# Optimal switching current of an emitter-coupled gate

## Result

An emitter-coupled gate with tail current $I$, fixed swing $\Delta V$, load capacitance $C$, base resistance $r_b$ and forward transit time $\tau_F$ has, under the premises below, the delay

$$t_d=t_0+\ln 2\left(\frac{C\Delta V}{I}+\frac{r_b\tau_F I}{\Delta V}\right),\tag{1}$$

with $t_0$ independent of $I$. The delay is least at

$$I_*=\Delta V\sqrt{\frac{C}{r_b\tau_F}},\qquad t_d-t_0=2\ln 2\,\sqrt{r_b\tau_F C}.\tag{2}$$

This minimum is independent of the swing.

## Premises

The matched transistors do not saturate and draw no static base current. Each has a collector current $i_C\propto e^{V_{BE}/V_t}$, with $V_t=k_BT/q$, and stores the charge $Q=\tau_F i_C$. The internal input base voltage $v$, measured from the fixed reference base, swings from $-\Delta V/2$ to $\Delta V/2$. Switching is taken as complete ($\Delta V\gg V_t$), so the load resistor is $\Delta V/I$; it drives $C$ directly.

The base is charged through $r_b$ and carries a junction capacitance $C_j$ plus a linear capacitance $C_D$ representing $Q$. The parameters $C$, $C_j$, $r_b$ and $\tau_F$ are constants. The delay is defined as the sum of the half-swing step-response times, $\ln 2$ times resistance times capacitance, of the collector and base nodes:

$$t_d=t_0+\ln 2\left(\frac{C\Delta V}{I}+r_bC_D\right),\qquad t_0=r_bC_j\ln 2.\tag{3}$$

## A wrong attempt

**This derivation is wrong.** Take the diffusion capacitance of the conducting transistor,

$$C_D=\left.\frac{dQ}{dV_{BE}}\right|_{i_C=I}=\frac{\tau_F I}{V_t}.\tag{W}$$

Insert it in (3). Setting the derivative with respect to $I$ to zero gives $C\Delta V/I^2=r_b\tau_F/V_t$, hence the wrong answers

$$I_w=\frac{I_*}{k},\qquad t_d-t_0=2k\ln 2\,\sqrt{r_b\tau_F C},\qquad k=\sqrt{\frac{\Delta V}{V_t}}.$$

## The symptom

Over the swing, capacitance (W) takes up the charge $C_D\Delta V=k^2\tau_F I$. Since $Q=\tau_F i_C$, this requires a collector current $k^2I$, larger than the tail current that both transistors share.

## The faulty line

Line (W) is a small-signal slope at one operating point, applied across the whole transition. A linear capacitance that moves the right charge is the ratio $\Delta Q/\Delta V$.

## Mended derivation

The two collector currents have the ratio $e^{v/V_t}$ and the sum $I$, so

$$Q(v)=\frac{\tau_F I}{1+e^{-v/V_t}},\qquad \Delta Q=\tau_F I\tanh\frac{\Delta V}{4V_t}.$$

For complete switching the hyperbolic tangent tends to 1, and $C_D=\tau_F I/\Delta V$. Inserting this in (3) gives (1). Completing the square,

$$\frac{t_d-t_0}{\ln 2}=2\sqrt{r_b\tau_F C}+\left(\sqrt{\frac{C\Delta V}{I}}-\sqrt{\frac{r_b\tau_F I}{\Delta V}}\right)^2.$$

The square vanishes at $I=I_*$, which proves (2).

## Size of the error

A model gate at 300 K drives 1 mm of on-chip wire, treated as a lumped capacitance that forms the whole load. Assume 200 fF/mm, $r_b$ = 100 Ω, $\tau_F$ = 10 ps and $\Delta V$ = 400 mV. Then $C$ = 200 fF, $k$ = 3.93 and $\tanh(\Delta V/4V_t)$ = 0.9991.

| Case | $I$ (mA) | $t_d-t_0$ (ps) |
|---|---|---|
| Wrong attempt, its own prediction | 1.44 | 77.1 |
| Wrong current, delay from (1) | 1.44 | 41.1 |
| Optimum (2) | 5.66 | 19.6 |

At $I_w$ the attempt moves 223 fC into a transistor that stores at most 14.4 fC. It underestimates the optimal current and overestimates the least current-dependent delay, both by the factor 3.93. By (1), a gate biased at $I_w$ has a current-dependent delay $(k+1/k)/2$ = 2.09 times the minimum.

The plot below shows $t_d-t_0$ against $I$ on logarithmic axes, from (1) and from the wrong attempt, for this gate with $C$ = 200 fF, $r_b$ = 100 Ω, $\tau_F$ = 10 ps, $\Delta V$ = 400 mV and $T$ = 300 K. The curves merge at small currents, where charging the load dominates, but (W) makes the rising base term too large by the factor $k^2$ = 15.5. The wrong curve therefore turns upward at $I_w$, while the delay (1) keeps falling until $I_*$.

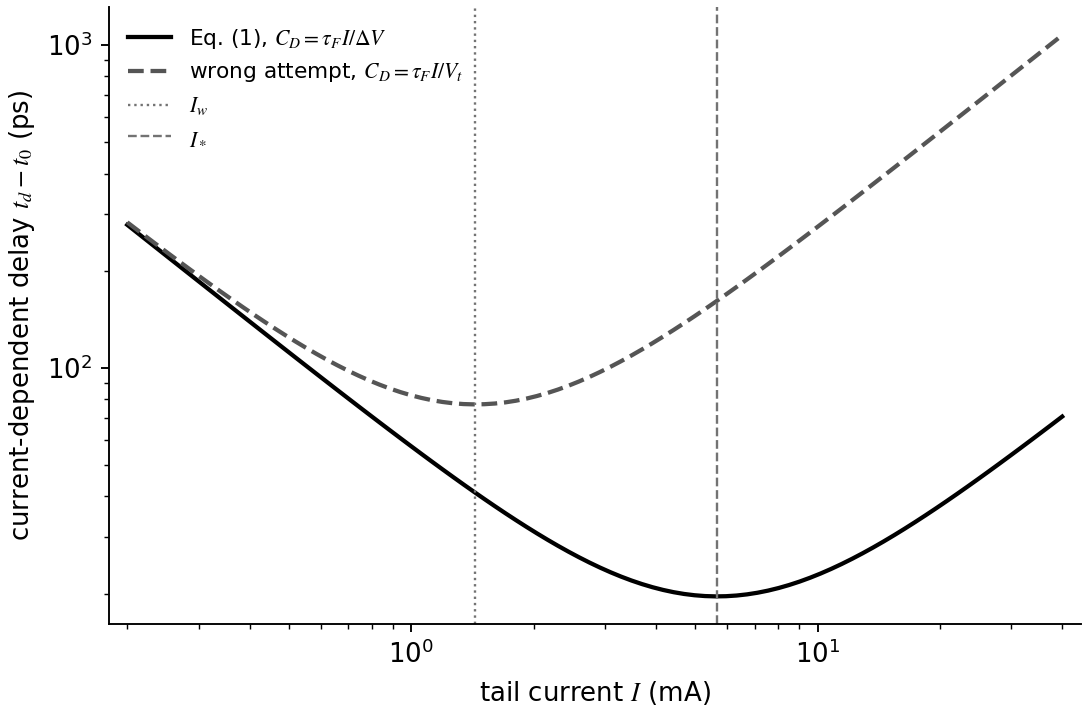

